# Working back from the $m\alpha^5$ shift of the $2\,^3S$–$2\,^3P$ centroid of B³⁺

## Premises

I want the Bethe logarithms of the $1s2s\,^3S$ and $1s2p\,^3P$ levels of B³⁺, and then the strength of the Araki–Sucher term, from data on their radiative shifts. I take an infinitely heavy point nucleus of charge $Z=5$, $LS$ coupling, and first-order perturbation theory on nonrelativistic states. A level means the centroid, the mean over $J$ with weights $2J+1$. Lengths are in bohr, $E_h$ is the hartree, $h$ is Planck's constant and $\alpha$ is the fine-structure constant.

My starting point is the Araki–Sucher formula for the order-$m\alpha^5$ shift of such a level:

$$E=\alpha^3E_h\left[\frac{4Z}{3}(A-L)D+\left(\frac{164}{15}+\frac{14}{3}\ln\alpha\right)\langle\delta^3(\mathbf r_{12})\rangle-\frac{7}{6\pi}X\right].\tag{1}$$

Here $A=19/30-2\ln\alpha$, and $D=\langle\delta^3(\mathbf r_1)+\delta^3(\mathbf r_2)\rangle$ is the electron density at the nucleus. The Bethe logarithm $L=\ln k_0$, with $k_0$ in rydberg, is

$$L=\frac{\sum_n w_n\ln|2(\varepsilon_n-\varepsilon)/E_h|}{\sum_n w_n},\qquad w_n=(\varepsilon_n-\varepsilon)\,|\langle n|\mathbf p_1+\mathbf p_2|\psi\rangle|^2,$$

where $\varepsilon$ is the nonrelativistic energy of the state $\psi$ and the sums include the continuum. The last term of (1), which I call the Araki–Sucher term, contains

$$X=\lim_{a\to0}\left\langle\frac{\Theta(r_{12}-a)}{r_{12}^3}+4\pi(\gamma+\ln a)\,\delta^3(\mathbf r_{12})\right\rangle,$$

with $\Theta$ the step function and $\gamma$ Euler's constant.

A triplet has an antisymmetric spatial function, which vanishes at $\mathbf r_1=\mathbf r_2$. Both terms in $\delta^3(\mathbf r_{12})$ therefore drop out, leaving $X=\langle r_{12}^{-3}\rangle$.

## Data

These values are made for the exercise and rounded as a calculation would report them. I treat the errors as independent standard deviations. Subscripts $S$ and $P$ label the levels, with $l=0$ and $l=1$.

| Quantity | Value | Error |
|---|---|---|
| $D_S$ (bohr⁻³) | 43.187 | 0.001 |
| $D_P$ (bohr⁻³) | 39.312 | 0.001 |
| Shift of the lower level, $y=E_S/h$ (GHz) | 3153 | 1 |
| Shift of the interval, $\nu=(E_P-E_S)/h$ (GHz) | −292.38 | 0.05 |

## Model

I assume that each state is an antisymmetrised product of hydrogenic $1s$ and $2l$ orbitals with one effective charge $\zeta_l$, and I treat $L_l$ as a free parameter. The unknowns are $\zeta_S$, $\zeta_P$, $L_S$ and $L_P$. Everything I infer below belongs to this model.

At unit charge the normalised radial functions are

$$f=2e^{-r},\qquad g_0=\frac{(2-r)e^{-r/2}}{\sqrt8},\qquad g_1=\frac{r\,e^{-r/2}}{\sqrt{24}}.$$

The two orbitals of a state are orthogonal, so their densities at the nucleus add. Both $D$ and $X$ scale as an inverse volume, which gives

$$D_l=\frac{n_l\zeta_l^3}{\pi},\qquad X_l=q_l\zeta_l^3,\qquad n_S=\frac98,\quad n_P=1.\tag{2}$$

To find $q_l$, I call the larger radius $R$, the smaller $xR$, and the angle between the position vectors $\theta$. I put $u=f(xR)\,g_l(R)$ and $v=g_l(xR)\,f(R)$. Since $r_{12}$ is rotationally invariant, I may average over the orbital magnetic quantum number, and the addition theorem gives

$$\overline{|\psi|^2}=\frac{u^2+v^2-2uv\,P_l(\cos\theta)}{32\pi^2},$$

with $P_l$ the Legendre polynomial. For $l=0$ and $l=1$, integration with $r_{12}^2=R^2(1+x^2-2x\cos\theta)$ yields

$$\frac12\int_{-1}^{1}\frac{P_l(\cos\theta)}{r_{12}^3}\,d\cos\theta=\frac{x^l}{R^3(1-x^2)}.$$

The solid angles contribute $16\pi^2$, the two orderings of the radii contribute 2, and the radial measure is $x^2R^5\,dx\,dR$. Hence

$$q_l=\int_0^1\frac{x^2\,dx}{1-x^2}\int_0^\infty R^2\left(u^2+v^2-2x^luv\right)dR=4\int_0^1\frac{x^2B_l(x)}{1-x^2}\,dx,$$

where

$$B_S=\frac{4x^2-2x+1}{(1+2x)^5}+\frac{x^2-2x+4}{(2+x)^5}-\frac{64}{81}\frac{x}{(1+x)^5},$$

$$B_P=\frac{1}{(1+2x)^5}+\frac{x^2}{(2+x)^5}-\frac{64}{243}\frac{x^2}{(1+x)^5}.$$

In each function the exchange term cancels the two direct terms at $x=1$, so the integrals converge. Partial fractions give

$$q_S=\frac{4}{81}\left(282\ln2+\ln3-\frac{1963}{10}\right),\qquad q_P=\frac{4}{243}\left(120\ln2+\ln3-\frac{827}{10}\right),$$

that is, $q_S$ = 0.013142 and $q_P$ = 0.025947.

## Inversion

By (2), the ratio $X_l/D_l=\pi q_l/n_l$ is independent of the effective charge. Equation (1) becomes

$$\frac{E_l}{h}=KD_l\,(A-L_l-b_l),\qquad K=\frac{4Z\alpha^3E_h}{3h},\qquad b_l=\frac{7q_l}{8Zn_l}.\tag{3}$$

The Araki–Sucher term thus acts as a fixed addition $b_l$ to the Bethe logarithm. The constants are $A$ = 10.47382, $K$ = 17.04550 GHz, $b_S$ = 0.002044 and $b_P$ = 0.004541.

I form two reduced shifts from the data,

$$W_S=\frac{y}{KD_S},\qquad W_P=\frac{y+\nu}{KD_P},$$

and find $W_S$ = 4.28313 and $W_P$ = 4.26899. Equations (2) and (3) then have the unique real solution

$$\zeta_l=\left(\frac{\pi D_l}{n_l}\right)^{1/3},\qquad L_l=A-b_l-W_l.\tag{4}$$

In the difference of the Bethe logarithms $A$ cancels:

$$\Delta\equiv L_P-L_S=W_S-W_P-(b_P-b_S).\tag{5}$$

## How the errors carry through

I work to first order in the data errors and hold the physical constants fixed. Differentiating (4) gives $\delta\zeta_l/\zeta_l=\delta D_l/(3D_l)$ and

$$\delta L_S=-\frac{\delta y}{KD_S}+W_S\frac{\delta D_S}{D_S},\qquad \delta L_P=-\frac{\delta y+\delta\nu}{KD_P}+W_P\frac{\delta D_P}{D_P}.$$

For independent data, the variance of each parameter is the sum of the squares of the separate contributions. The inferred parameters are:

| Level | $\zeta_l$ | $L_l$ |
|---|---|---|
| $2\,^3S$ | 4.94064 ± 0.00004 | 6.1886 ± 0.0014 |
| $2\,^3P$ | 4.97995 ± 0.00004 | 6.2003 ± 0.0015 |

Both logarithms contain $\delta y$, so their covariance is $\sigma_y^2/(K^2D_SD_P)$, where $\sigma_y$ is the error of $y$. Their correlation coefficient is 0.993. I therefore subtract the variations before squaring:

$$\delta\Delta=-\frac{\delta y}{K}\left(\frac1{D_P}-\frac1{D_S}\right)-\frac{\delta\nu}{KD_P}+W_P\frac{\delta D_P}{D_P}-W_S\frac{\delta D_S}{D_S}.$$

In the order written, the four contributions have magnitudes 1.3 × 10⁻⁴, 7.5 × 10⁻⁵, 1.1 × 10⁻⁴ and 9.9 × 10⁻⁵. Adding them in quadrature to get $\sigma_\Delta$, I obtain

$\Delta$ = 0.01164 ± 0.00021.

This error is less than a sixth of the error of either logarithm. The reason is that $\delta y$ enters $\Delta$ with the fraction $1-D_P/D_S$ = 0.090 of the weight it has in $L_P$.

The same variations cover a common relative error $\eta$ in both densities. It moves $L_l$ by $W_l\eta$ and $\Delta$ by $(W_P-W_S)\eta$, so the change in $\Delta$ is smaller in magnitude than that in $L_P$ by a factor of 302.

## The strength of the Araki–Sucher term

By (3), the term contributes $-K(b_PD_P-b_SD_S)$ = −1.54 GHz to the interval, less than one percent of $\nu$. Leaving it out of the inversion would nevertheless raise $\Delta$ by $b_P-b_S$ = 0.00250, which is 11.8 times $\sigma_\Delta$.

To see whether the data can detect the term, I multiply it by a free strength $\lambda$, with $\lambda=1$ in (1). The shifts then depend on $L_l$ and $\lambda$ through the combinations $L_l+\lambda b_l$. For any $t$, the replacement $\lambda\to\lambda+t$, $L_l\to L_l-tb_l$ leaves all four data unchanged. They cannot determine $\lambda$, however small their errors are.

I therefore add a fifth datum, also made for the exercise: an independent evaluation of the spectral sums that gives $L_P-L_S$ as $\Delta'$ = 0.0118 with error $\sigma'$ = 0.0001. Equation (5), with $b_l$ replaced by $\lambda b_l$, now yields

$$\lambda=\frac{W_S-W_P-\Delta'}{b_P-b_S},\qquad \sigma_\lambda=\frac{\sqrt{\sigma_\Delta^2+\sigma'^2}}{b_P-b_S}.$$

The error formula follows because $W_S-W_P$ differs from $\Delta$ by a constant and is independent of $\Delta'$. With the model's integrals $q_l$, the result is

$\lambda$ = 0.94 ± 0.09,

which agrees with the coefficient $-7/(6\pi)$ in (1) within one standard deviation. As $\sigma'\to0$, the error tends to $\sigma_\Delta/(b_P-b_S)$ = 0.085, so halving it requires smaller errors in the first four data.

The error $\sigma'$ of the fifth datum is varied in the figure, which shows $\sigma_\lambda$ with the errors of the first four data held at their given values ($\sigma_\Delta$ = 2.1 × 10⁻⁴) and at half those values. For $\sigma'\gg\sigma_\Delta$ the two curves merge and grow in proportion to $\sigma'$, while for small $\sigma'$ each levels off at a floor set by the first four data. At the given $\sigma'$ = 0.0001, $\sigma_\lambda$ = 0.094 is already close to its floor of 0.085, whereas halving the other four errors would bring it down to 0.058.

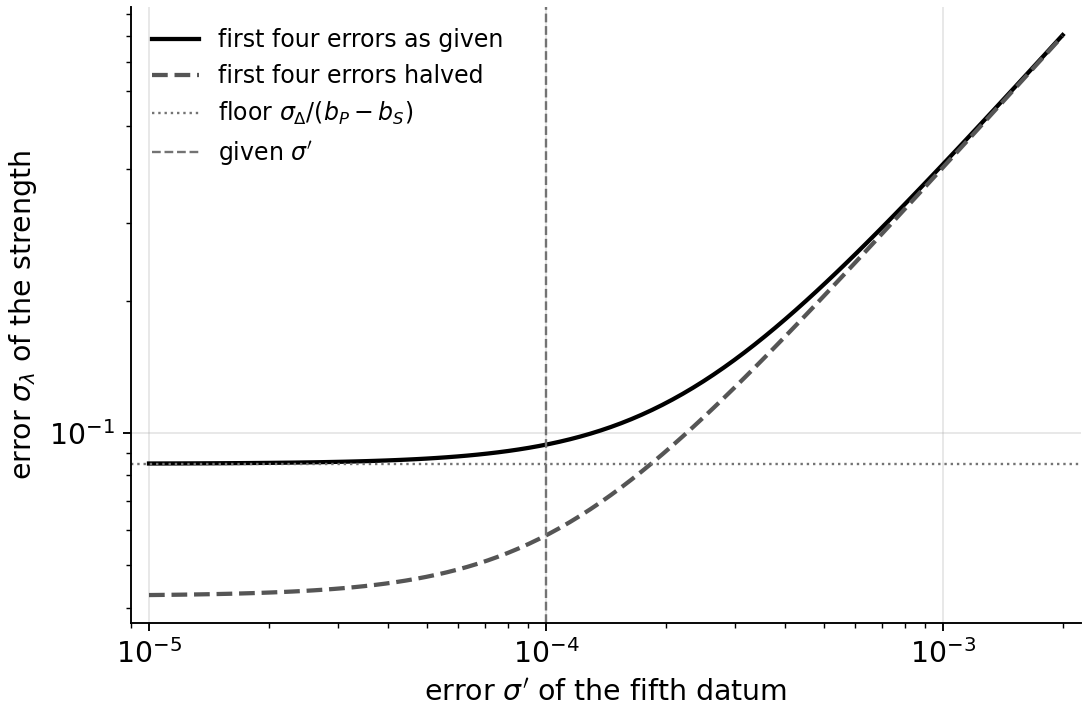

